# Ring CCD and the RPA: the contractions left out

**On the notation.** The equality of ring coupled-cluster doubles (CCD) and the particle–hole random-phase approximation (RPA) rests on cutting the doubles equation down to its ring contractions. Take a canonical Hartree–Fock reference with occupied spin orbitals $i,j,k,l$ and virtual ones $a,b,c,d$. The integrals $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$ are real, with $p$ and $r$ belonging to electron 1. Define symmetric matrices indexed by particle–hole pairs:

$$T_{ia,jb}=t_{ij}^{ab},\qquad B_{ia,jb}=\langle ab\|ij\rangle,\qquad W_{ia,jb}=\langle aj\|ib\rangle,$$

$$A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+W_{ia,jb}.$$

The denominators $D_{ia,jb}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$ are taken to be positive. The CCD correlation energy is $\tfrac14\mathrm{Tr}(BT)$.

**Where the assumption enters.** The full CCD equation is

$$B+AT+TA+TBT+C+L+Q=0 .$$

The crossed rings $C$ and the ladders $L$ are linear in the amplitudes:

$$C_{ia,jb}=-(WT+TW)_{ib,ja},$$

$$L_{ia,jb}=\tfrac12\sum_{cd}\langle ab\|cd\rangle t_{ij}^{cd}+\tfrac12\sum_{kl}\langle kl\|ij\rangle t_{kl}^{ab}.$$

The term $Q$ collects the remaining products of one integral and two amplitudes. The ring assumption deletes $C$, $L$ and $Q$, leaving the Riccati equation

$$B+AT+TA+TBT=0 .$$

Since $C$ is the partner of $WT+TW$ under $a\leftrightarrow b$, its deletion removes the guarantee that $t_{ij}^{ab}=-t_{ij}^{ba}$. The ring equation is solved for a symmetric matrix $T$ without that constraint.

**Why the remainder is the RPA.** Let $A+B$ and $A-B$ be positive definite. The RPA problem

$$AX+BY=X\omega,\qquad -BX-AY=Y\omega$$

then has a diagonal matrix $\omega$ of positive frequencies, with $X^{\mathsf T}X-Y^{\mathsf T}Y=1$. Thus $X^{\mathsf T}X$ is positive definite and $X$ is invertible. With $T=YX^{-1}$ the two equations become

$$A+BT=X\omega X^{-1},\qquad -B-AT=T(A+BT).$$

The second is the Riccati equation, and the trace of the first gives $\mathrm{Tr}(BT)=\mathrm{Tr}(\omega-A)$. This step uses the fact that every retained term is a matrix product in the pair indices. The terms $C$ and $L$ regroup the indices between pairs. For one mode,

$$\omega=\sqrt{A^2-B^2},\qquad t=\frac{\sqrt{A^2-B^2}-A}{B},$$

which is the root that vanishes as $B\to0$.

**On the prefactor.** With antisymmetrized integrals the ring energy is

$$E_{\rm ring}=\tfrac14\mathrm{Tr}(BT)=\tfrac14\mathrm{Tr}(\omega-A).$$

Direct ring CCD also deletes the exchange integrals from $W$ and $B$. Its energy is defined as $\tfrac12\sum\langle ij|ab\rangle t_{ij}^{ab}$, which equals $\tfrac12\mathrm{Tr}(BT)=\tfrac12\mathrm{Tr}(\omega-A)$ with the direct matrices. Below, exchange is kept unless stated otherwise, so that the ring assumption is examined separately.

**The first correction.** Count powers of the two-electron integrals at fixed orbitals and orbital energies. The ring and full equations share the first-order amplitudes

$$T^{(1)}_{ia,jb}\equiv\tau_{ij}^{ab}=-\frac{B_{ia,jb}}{D_{ia,jb}},$$

which are antisymmetric, and hence they share the second-order energy. The term $Q$ starts at third order in the amplitude equation and at fourth order in the energy. Restoring $C$ and $L$, evaluated with $T^{(1)}$, changes the second-order amplitudes by

$$\delta T^{(2)}_{ia,jb}=-\frac{(C+L)_{ia,jb}}{D_{ia,jb}} .$$

Using $-B/D=T^{(1)}$ element by element, the energy changes by

$$\delta E^{(3)}=\tfrac14\mathrm{Tr}\big(B\,\delta T^{(2)}\big)=\tfrac14\mathrm{Tr}\big[T^{(1)}(C+L)\big].$$

In the crossed term, rename $a\leftrightarrow b$. The antisymmetry of $\tau$ cancels the minus sign in $C$, so $\tfrac14\mathrm{Tr}(T^{(1)}C)=\tfrac12\mathrm{Tr}(T^{(1)}WT^{(1)})$. Therefore, summing over all indices,

$$\boxed{\;\delta E^{(3)}=\tfrac12\mathrm{Tr}\big(T^{(1)}WT^{(1)}\big)+\tfrac18\sum\tau_{ij}^{ab}\langle ab\|cd\rangle\tau_{ij}^{cd}+\tfrac18\sum\tau_{ij}^{ab}\langle kl\|ij\rangle\tau_{kl}^{ab}\;}$$

The same steps with $WT+TW$ in place of $C+L$ show that the first term equals the third-order energy of ring CCD itself. The crossed rings double that energy, and the two ladders add to it.

**The dimer's channels.** Take two electrons on two sites, with hopping $h>0$ and repulsion $U>0$:

$$H=-h\sum_\sigma\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)+U\sum_{s=1,2}n_{s\uparrow}n_{s\downarrow}.$$

The restricted reference fills the bonding orbital $g$ and leaves the antibonding orbital $u$ empty. Spatial integrals with an even number of $u$ labels equal $K=U/2$, and the others vanish. The orbital energies are $\mp h+K$, so the gap $\Delta$ is twice the hopping $h$. Put $x=K/\Delta=U/(4h)$. In the pair order $(g{\uparrow}u{\uparrow},\ g{\downarrow}u{\downarrow},\ g{\uparrow}u{\downarrow},\ g{\downarrow}u{\uparrow})$,

$$W=K\begin{pmatrix}0&1&0&0\\1&0&0&0\\0&0&-1&0\\0&0&0&-1\end{pmatrix},\qquad B=K\begin{pmatrix}0&1&0&0\\1&0&0&0\\0&0&0&-1\\0&0&-1&0\end{pmatrix}.$$

Sums and differences within each block diagonalize both matrices. One triplet component comes out with the opposite sign of $B$, which reverses its $t$ and leaves $\omega$ and $Bt$ unchanged.

| Channel | Weight | $A$ | $B$ | $\omega$ | $t$ |
|---|---|---|---|---|---|
| Singlet | 1 | $\Delta+K$ | $K$ | $\Delta\sqrt{1+2x}$ | $t_S=-x/2+x^2/2+\dots$ |
| Triplet | 3 | $\Delta-K$ | $-K$ | $\Delta\sqrt{1-2x}$ | $t_T=x/2+x^2/2+\dots$ |

Positive definiteness requires $x<1/2$, that is $U<\Delta$. In this range

$$E_{\rm ring}=\frac\Delta4\Big[\sqrt{1+2x}+3\sqrt{1-2x}-4+2x\Big]=-\Delta\Big[\frac{x^2}{2}+\frac{x^3}{4}+\frac{5x^4}{8}+\dots\Big].$$

**What the truncation violates.** The first diagonal element of $T$ is $(t_S+t_T)/2=x^2/2+\dots$. It is the amplitude for moving two spin-up electrons from $g$ to $u$, which antisymmetry requires to vanish. The ring equation solves the channels independently and so misses the Pauli condition $t_T=-t_S$.

**What the correction repairs.** Here $T^{(1)}=\tau B/K$ with $\tau=-x/2$. The crossed term is $-4\tau K$ in the singlet channel and zero in the triplet channel. Each ladder multiplies $T^{(1)}$ by $K$, so $L=2\tau K$ in the singlet and $L=-2\tau K$ in the triplet. Dividing by $-2\Delta$ gives

$$\delta t_S^{(2)}=\delta t_T^{(2)}=-\frac{x^2}{2},$$

which restores the Pauli condition at second order. Weighting each channel with $B/4$ and its multiplicity gives

$$\delta E^{(3)}=\underbrace{-\frac{\Delta x^3}{8}}_{\text{singlet}}+\underbrace{\frac{3\Delta x^3}{8}}_{\text{triplet}}=\frac{\Delta x^3}{4}=\frac{U^3}{128h^2}.$$

The boxed formula sorts the same total by contraction: $-\Delta x^3/4$ from the crossed rings and $+\Delta x^3/4$ from each ladder.

**A check with all terms kept.** Spin and inversion symmetry confine the ground state to the determinants $|g^2\rangle$ and $|u^2\rangle$. Their energies differ by $2\Delta$ and their coupling is $K$. The CCD state $|g^2\rangle+t|u^2\rangle$ therefore solves the Schrödinger equation when the correlation energy is $Kt$ and $K+2\Delta t-Kt^2=0$. The lower root gives

$$E_{\rm CCD}=\Delta\big(1-\sqrt{1+x^2}\big)=-\Delta\Big[\frac{x^2}{2}-\frac{x^4}{8}+\dots\Big].$$

There is no cubic term, so $\delta E^{(3)}$ must cancel the cubic term of $E_{\rm ring}$, as it does. The ring error is

$$E_{\rm CCD}-E_{\rm ring}=\Delta\Big[\frac{x^3}{4}+\frac{3x^4}{4}+\dots\Big].$$

In the direct variant the singlet has $A=\Delta+U$ and $B=U$, while the triplet has $B=0$. Its energy is $\tfrac\Delta2(\sqrt{1+4x}-1-2x)=-\Delta x^2+\dots$, twice the CCD value at leading order. Deleting exchange thus moves the error from third order to second.

**How large it is.** The correction is a fraction $x/2=U/(8h)$ of the magnitude of the second-order energy, and the next term of the error is $3x$ times the correction. For a model dimer with an assumed hopping $h$ of 1 eV, the values are as follows. The last column is $\delta E^{(3)}/(E_{\rm CCD}-E_{\rm ring})$.

| $U$ (eV) | $E_{\rm ring}$ (meV) | $\delta E^{(3)}$ (meV) | $E_{\rm CCD}$ (meV) | Error removed (%) |
|---|---|---|---|---|
| 0.2 | −2.571 | 0.0625 | −2.498 | 87 |
| 0.5 | −16.94 | 0.977 | −15.56 | 71 |
| 1 | −76.97 | 7.81 | −61.55 | 51 |
| 1.8 | −386.5 | 45.6 | −193.2 | 24 |

At $U=h$ the singlet contributes −3.91 meV and the triplet 11.7 meV, and together they remove about half of the error. As $U\to\Delta$ the triplet frequency goes to zero and $t_T\to1$, whereas full CCD has a triplet amplitude $-t$ of 0.236. The share of the error removed falls to 11%. For $U>\Delta$ the triplet Riccati equation has $A^2-B^2<0$ and no real root. The full equation has the positive discriminant $4(\Delta^2+K^2)$ at every $U$, so in the dimer the loss of a real solution is caused by the ring truncation.

The ring energy bends steeply downward as $U$ approaches $\Delta$, reaching −793 meV where full CCD gives −236 meV. The figure shows both energies, together with $E_{\rm ring}+\delta E^{(3)}$, against $U$ up to $\Delta$ for $h$ fixed at 1 eV. The corrected curve stays close to full CCD at small $U$, but the cubic term cannot offset the plunge that comes as the triplet frequency goes to zero.

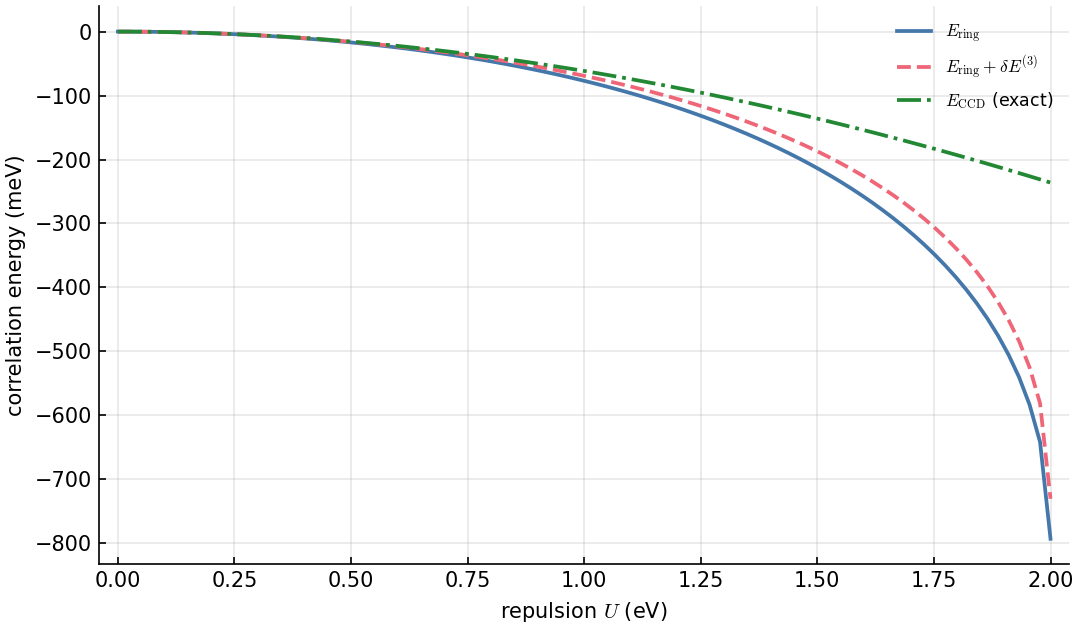

